T-coil bandwidth: a wrong attempt (mutual inductance with reversed sign), then the repair

Setup
I model a SiGe output driver as an ideal current source I feeding end A of a lossless symmetric coil. End B goes to ground through R = 50 Ω, and the centre tap T through C = 100 fF. A capacitor B_c bridges A and B. Each half has self-inductance L. The mutual inductance M is positive when a current running from A to B produces aiding fluxes. Bandwidth means the −3 dB frequency of V_C/I.

WRONG ATTEMPT
With I₁ flowing from A to T and I₂ from T to B, I write

(1) V_A − V_T = s(L I₁ − M I₂)   ← wrong

Since I₁ − I₂ flows into C, this is a tee with arms a = L − M and stem b = +M.

For equal and for opposite port voltages, each port sees
Ze = s(a + 2b) + 2/(sC),  Zo = sa/(1 + 2s²aB_c).

With R at B,
Zin = [2ZeZo + R(Ze + Zo)]/(2R + Ze + Zo),
(2) V_C/I = 2(R + Zo)/[sC(2R + Ze + Zo)].

Zin = R at all frequencies requires ZeZo = R², hence
(3) a = CR²/2,  a + 2b = 2R²B_c.

Then (2) becomes
(4) V_C/I = R/(1 + sRC/2 + s²R²CB_c).

Matching this to damping ζ gives ωn = 4ζ/(RC) and B_c = C/(16ζ²). For ζ = 1/√2 I get B_c = C/8, L = 3CR²/8 and M = −CR²/8.

Wrong answer: wind the halves in opposition and collect 90.0 GHz.

Symptom
I check Zin to first order in s without the tee. The tap sits at IR, so C takes sCR·I. The coil drops 2s(L + M)I, and the bridge, with this drop across it, diverts a current of order s² from the coil, which changes Zin at order s³. Therefore
Zin ≈ R + s[2(L + M) − CR²].
My values give R − sCR²/2, which is not R.

Faulty line
It is (1). Both currents run from A to B, so for M > 0 the induced voltages add:
V_A − V_T = s(L I₁ + M I₂) = s(L + M)I₁ − sM(I₁ − I₂).

Mended derivation
The arms are a = L + M and the stem is b = −M. Conditions (3) now read L + M = CR²/2 and L − M = 2R²B_c. With B_c = C/(16ζ²),

L = (CR²/4)[1 + 1/(4ζ²)]
M = (CR²/4)[1 − 1/(4ζ²)]

Response (4) stands, with ωn = 4ζ/(RC). At ζ = 1/√2, |V_C/(IR)|² = 1/[1 + (ωRC)⁴/64], so the bandwidth is ω = 2√2/(RC). The same source driving R and C in parallel gives 1/(RC), so the gain is 2√2.

For this driver L = 0.0938 nH, M = +0.0312 nH and B_c = 12.5 fF. The bandwidth rises from 31.8 GHz to 90.0 GHz.

Size of the error
The opposed coil has L + M = CR²/4 and L − M = CR²/2. With u = sRC, (2) gives

V_C/(IR) = (16 + 4u + u²)/(16 + 16u + 7u² + u³ + u⁴/4).

Setting u = jx and y = x², the half-power condition is
y⁴/16 − 5y³/2 + 23y² + 64y − 256 = 0.

Its lowest positive root gives x = 1.55, or 49.5 GHz. My wrong attempt promised 90.0 GHz, too high by a factor of 1.82. The magnitude of M was right; its sign alone cost 40.5 GHz.

The opposed coil's response falls through the half-power level well before the aiding coil's. The curves give |V_C/(IR)| against frequency for these two coils, both with L = 3CR²/8, |M| = CR²/8 and B_c = C/8, and for R and C in parallel, with R = 50 Ω and C = 100 fF throughout. Past its minimum the opposed coil's response rises again, but it stays below half power.

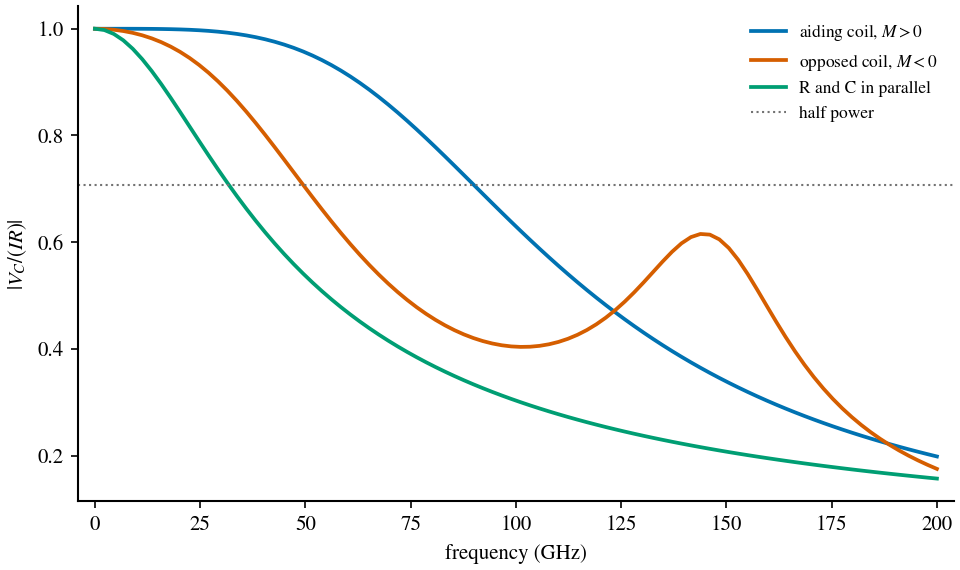

